You have two contacts with different barrier changes, and you want to know whether the semiconductor ends on a different site or the contact bond has a different strength. The figure can help you plan the test. It comes from a model chain with alternating sites A (lower energy) and C (higher energy), joined to a metal chain by a hopping $t_c$. Metal 2 has a work function 1.23 eV larger than metal 1, and everything else about the two metals is the same. States leaking from the metal into the gap hold back the barrier's response.

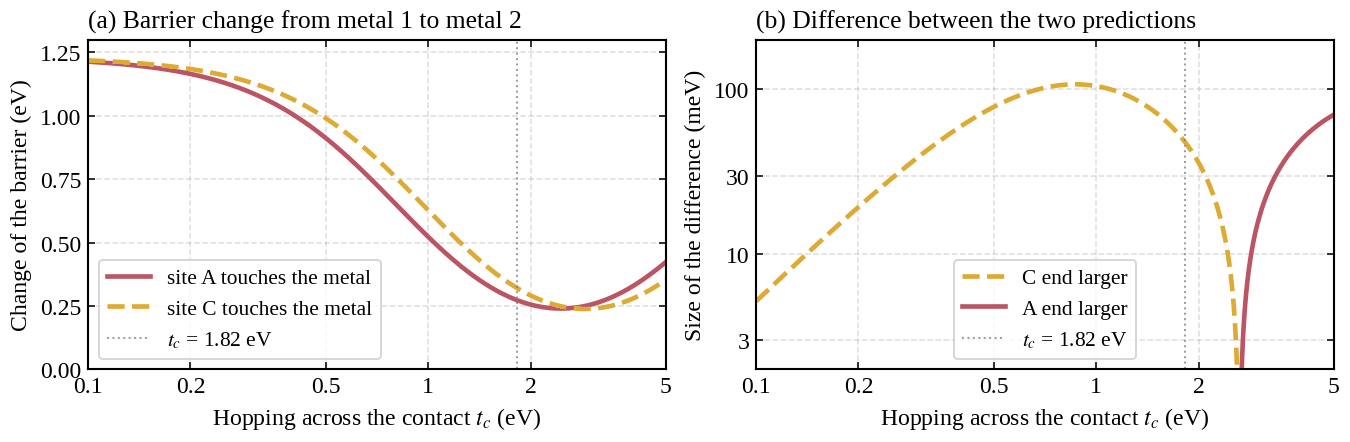

**Can a series of spacers decide it?** Not if you know $t_c$ only up to a constant factor. Follow the 0.50 eV gridline in (a): it meets the solid curve near $t_c = 1.0$ eV and the dashed one near 1.2 eV, a ratio of about 1.2. Now compare the positions of the two minima. Their ratio is nearly the same, and the minima are almost equally deep. On this logarithmic axis, one curve is close to a sideways copy of the other, so changing the end site looks much like rescaling the bond by a fifth. More points along the curve won't remove that ambiguity.

**What if I can make both ends with the same, known $t_c$?** Panel (b) looks promising. With an independent error of 20 meV on each of four barriers, the error of the comparison is $\sqrt{4}\times20 = 40$ meV, and the top of the dashed curve is more than twice that. But the figure uses gap states at a single energy, 0.11 eV below mid-gap. At mid-gap both ends would give the same barrier change, and above it their order would reverse. Near that top, changing the metal moves the barrier by over half an eV, so the relevant energy won't stay put. I wouldn't name the end site from barriers alone.

**What would settle it, even with $t_c$ unknown?** Measure something from which $t_c$ cancels: the density of gap states on the second semiconductor site divided by that on the first. The bond sets how much density enters, but the semiconductor sets how it continues inward. In this model

$$\frac{D_2}{D_1}=(t\,g_2)^2,$$

where $t=2.71$ eV is the hopping inside the semiconductor and $g_2$ is the Green function of the clean half chain that starts at the second site.

| Site touching the metal | $D_2/D_1$, 0.11 eV below mid-gap | $D_2/D_1$, 0.11 eV above |
|---|---:|---:|
| A | 0.56 | 1.09 |
| C | 1.09 | 0.56 |

So I'd map both contacts in cross-section with scanning tunnelling spectroscopy, at both energies. Going up in energy, the ratio nearly doubles for an A end and nearly halves for a C end. A fixed difference in how strongly the tip sees the two sites cancels from that trend. Opposite trends mean different end sites; matching trends leave bond strength as your explanation.

Cost: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
